# Drift in a tilted periodic potential: a wrong attempt and its repair

## Premises

A particle with drag coefficient $\eta$ moves in $V(x)=U(x)-Fx$. Here $U$ is smooth with period $L$, and $F$ is a constant force, positive when it pushes towards $+x$. The motion is overdamped and the noise is Gaussian and white, with zero mean:

$$\eta\dot x=-V'(x)+\xi(t),\qquad \langle\xi(t)\xi(t')\rangle=2\eta k_BT\,\delta(t-t').$$

Notation:

$$\beta=\frac1{k_BT},\qquad D_0=\frac{k_BT}{\eta},\qquad f=\beta FL .$$

Thus $f$ is the work done by the force over one period, in units of $k_BT$.

The Fokker–Planck equation is $\partial_tP=-\partial_xJ$, with

$$J=-D_0\left(\beta V'P+\partial_xP\right)=-D_0\,e^{-\beta V}\,\partial_x\!\left(e^{\beta V}P\right).\tag{1}$$

Fold the position into one period, so that $P(x+L)=P(x)$ and $\int_0^LP\,dx=1$. In the stationary state $J$ is constant, and the drift velocity is

$$v=\langle\dot x\rangle=\int_0^LJ\,dx=LJ .$$

## The wrong attempt

**This attempt contains a sign error, and its result (4) is false.**

Multiply (1) by $e^{\beta V}$ and integrate from $x$ to $x+L$. Use the periodicity of $P$ and $V(x+L)=V(x)-FL$, then divide by $e^{\beta V(x)}$:

$$\left(1-e^{-f}\right)P(x)=\frac{J}{D_0}\int_0^L dy\;e^{\beta[V(x+y)-V(x)]}.\tag{2}$$

Split the energy difference into a periodic part and the work of the force:

$$V(x+y)-V(x)=U(x+y)-U(x)+Fy.\qquad\textbf{(wrong)}\tag{3}$$

Insert this in (2), integrate over $x$ and use the normalisation. The integrand is periodic in $x$, so the shift $x\to x-y$ leaves the limits unchanged. With $v=LJ$,

$$v_{\rm w}=\frac{D_0L\left(1-e^{-f}\right)}{\displaystyle\int_0^Ldx\int_0^Ldy\;e^{\beta[U(x)-U(x-y)+Fy]}}.\qquad\textbf{(wrong)}\tag{4}$$

This expression has the dimension of a velocity, vanishes at $F=0$ and has the sign of $F$. None of these checks exposes the error.

## The symptom

Switch off the periodic potential. For $U=0$ the average of the Langevin equation gives $v=F/\eta$ at every temperature. The denominator of (4), however, becomes $L^2(e^f-1)/f$, so that

$$v_{\rm w}=\frac{F}{\eta}\,e^{-f}\qquad(U=0).\tag{5}$$

Three things are wrong with (5).

- **A stronger push gives a slower drift.** The function $fe^{-f}$ peaks at $f=1$. Beyond $F=k_BT/L$ the supposed velocity of a free particle falls towards zero.
- **Mirror symmetry is broken.** A flat potential has no preferred direction, so $v(-F)=-v(F)$. Equation (5) gives $v_{\rm w}(-F)=-e^{2f}v_{\rm w}(F)$.
- **The noiseless limit is lost.** At fixed $F>0$, (5) vanishes as $T\to0$, although nothing holds the particle back.

A linear-response check misses all three. The numerator of (4) is already of first order in $F$. The slope at $F=0$ therefore contains the denominator at zero tilt, where the sign of $Fy$ drops out.

## The faulty line

The error is in (3). The tilt contributes

$$-F(x+y)-(-Fx)=-Fy .$$

A displacement along the force lowers the potential energy by the work done. Line (3) added this work instead of subtracting it.

The attempt also contradicts itself. At $y=L$, line (3) gives $V(x+L)-V(x)=+FL$, whereas the factor $1-e^{-f}$ in (2) came from $V(x+L)-V(x)=-FL$. Numerator and denominator of (4) describe opposite tilts.

## The mended derivation

Equation (2) stands. Replace (3) by

$$V(x+y)-V(x)=U(x+y)-U(x)-Fy .$$

For $F\ne0$ the stationary density is then

$$P(x)=\frac{J}{D_0\left(1-e^{-f}\right)}\int_0^Ldy\;e^{\beta[U(x+y)-U(x)-Fy]} .$$

Normalise, shift $x\to x-y$ and use $v=LJ$. The result is the **Stratonovich formula**:

$$\boxed{\,v=\frac{D_0L\left(1-e^{-f}\right)}{N(F)},\qquad N(F)=\int_0^Ldx\int_0^Ldy\;e^{\beta[U(x)-U(x-y)-Fy]}\,}\tag{6}$$

**Flat potential.** For $U=0$, $N=L^2(1-e^{-f})/f$. Hence $v=D_0f/L=F/\eta$, and the three symptoms are gone.

**Cosine potential.** Take $U=-U_0\cos qx$ with $U_0>0$ and $q=2\pi/L$. The largest restoring force is $F_c=qU_0$. Put $u=\beta U_0$ and $s=y/L$. Since

$$U(x)-U(x-y)=2U_0\sin\frac{qy}{2}\,\sin\!\left(qx-\frac{qy}{2}\right),$$

the $x$ integral gives $L\,I_0(2u\sin\pi s)$, where $I_0$ is the modified Bessel function of order zero. Therefore

$$v=\frac{D_0}{L}\,\frac{1-e^{-f}}{\displaystyle\int_0^1ds\;I_0(2u\sin\pi s)\,e^{-fs}} .\tag{7}$$

The wrong formula (4) is (7) with $e^{+fs}$ in the integral.

**Linear response.** At $F=0$ the double integral factorises:

$$N(0)=\int_0^Le^{\beta U}dx\int_0^Le^{-\beta U}dx=L^2I_0(u)^2 .$$

To first order in $F$, both (4) and (6) give $v=F/[\eta I_0(u)^2]$.

**Zero temperature, $F>F_c$.** Substitute $y=k_BT\,w$ in $N$. As $T\to0$ the exponent tends to $-[F-U'(x)]\,w$. Because $|U'|\le F_c$, the integrand is bounded by $e^{-(F-F_c)w}$, and dominated convergence gives

$$\frac{N}{k_BT}\to\int_0^L\frac{dx}{F-F_c\sin qx}=\frac{L}{\sqrt{F^2-F_c^2}} .$$

Since also $e^{-f}\to0$,

$$v\to\frac{\sqrt{F^2-F_c^2}}{\eta}.\tag{8}$$

**Zero temperature, $0<F<F_c$.** Where $U'(x)>F$, the bracket in the exponent of $N$ is positive for small $y$. This region has finite area, so $N$ grows exponentially with $\beta$ and $v\to0$. The particle is pinned.

## The size of the error

The denominator of (4) is $N(-F)$. Substitute $y\to L-y$ and use the periodicity of $U$:

$$N(-F)=e^{f}\int_0^Ldx\int_0^Ldy\;e^{\beta[U(x)-U(x+y)-Fy]} .$$

If $U$ is even, the reflection $x\to-x$ turns the remaining integral into $N(F)$. For every even potential, the cosine included,

$$\frac{v_{\rm w}}{v}=e^{-f}=\exp\!\left(-\frac{FL}{k_BT}\right).\tag{9}$$

The ratio is independent of $U_0$ and $\eta$. The slip underestimates the speed for $F>0$ and overestimates it for $F<0$.

### A single vortex in a modulated film

Represent a periodically modulated aluminium film by a model superconducting film with straight, parallel grooves. One vortex moves across the grooves as a rigid, massless particle in the potential $-U_0\cos qx$. A uniform sheet current $K$ (current per unit width) flows along the grooves and exerts the Lorentz force $F=\Phi_0K$. The flux quantum is $\Phi_0=h/(2e_0)$, with $e_0$ the elementary charge, and $K>0$ denotes the direction that pushes the vortex towards $+x$.

The following parameters are assumed, so the results belong to the model and are not data for aluminium:

- temperature $T=$ 1 K, at which the film is taken to be superconducting;
- period $L=$ 500 nm;
- amplitude $U_0=$ 0.3 meV;
- drag coefficient $\eta=$ 5 × 10⁻¹⁷ kg/s.

They give $u=$ 3.48 and $F_c=$ 6.04 × 10⁻¹⁶ N. The zero-temperature depinning current is $K_c=F_c/\Phi_0=$ 0.292 A/m. Equation (9) becomes

$$\frac{v_{\rm w}}{v}=e^{-K/K_T},\qquad K_T=\frac{k_BT}{\Phi_0L}=\frac{K_c}{2\pi u},$$

with $K_T=$ 0.0134 A/m. The table lists $v$ from (7) and $v_{\rm w}$ from (4).

| $F/F_c$ | $f$ | $v$ (m/s) | $v_{\rm w}$ (m/s), wrong | $v_{\rm w}/v$ |
|---|---|---|---|---|
| 0.01 | 0.219 | 0.00229 | 0.00184 | 0.804 |
| 0.1 | 2.19 | 0.0266 | 0.00298 | 0.112 |
| 0.5 | 10.9 | 0.808 | 1.44 × 10⁻⁵ | 1.78 × 10⁻⁵ |
| 1 | 21.9 | 6.32 | 2.00 × 10⁻⁹ | 3.16 × 10⁻¹⁰ |
| 2 | 43.7 | 21.0 | 2.11 × 10⁻¹⁸ | 1.00 × 10⁻¹⁹ |

- **Weak drive.** The wrong velocity is too small by a factor of 2 already at $K=K_T\ln2$, which is 0.0317 of the depinning current.
- **Above depinning.** At $F=2F_c$ the potential $V$ has no minima, and (8) gives 20.9 m/s without any noise. The thermal result is 21.0 m/s. The wrong formula falls short of it by 19.0 orders of magnitude.
- **Reversed current.** At $F=-F_c$ the correct speed is 6.32 m/s, below the free drift speed $F_c/\eta=$ 12.1 m/s. The wrong formula multiplies the correct speed by $e^{2\pi u}$ and gives 2.00 × 10¹⁰ m/s, which exceeds the speed of light.

The correct and the wrong velocity share the linear-response line at weak drive and then part, which is why a check of the slope at $F=0$ misses the error. Near $K=K_T$ the wrong velocity peaks and begins to fall, while the correct one goes on to climb towards the free drift $F/\eta$. Both are plotted on logarithmic axes for positive drive up to $F_c$, for the model film at $T=$ 1 K, where $u=$ 3.48.

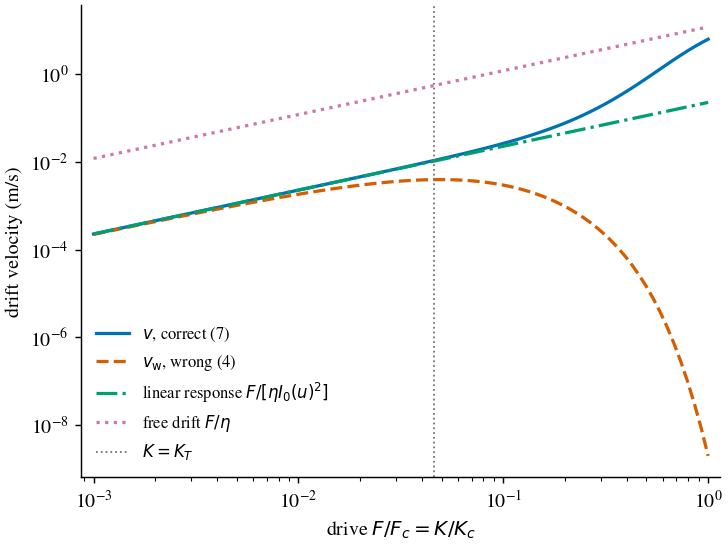

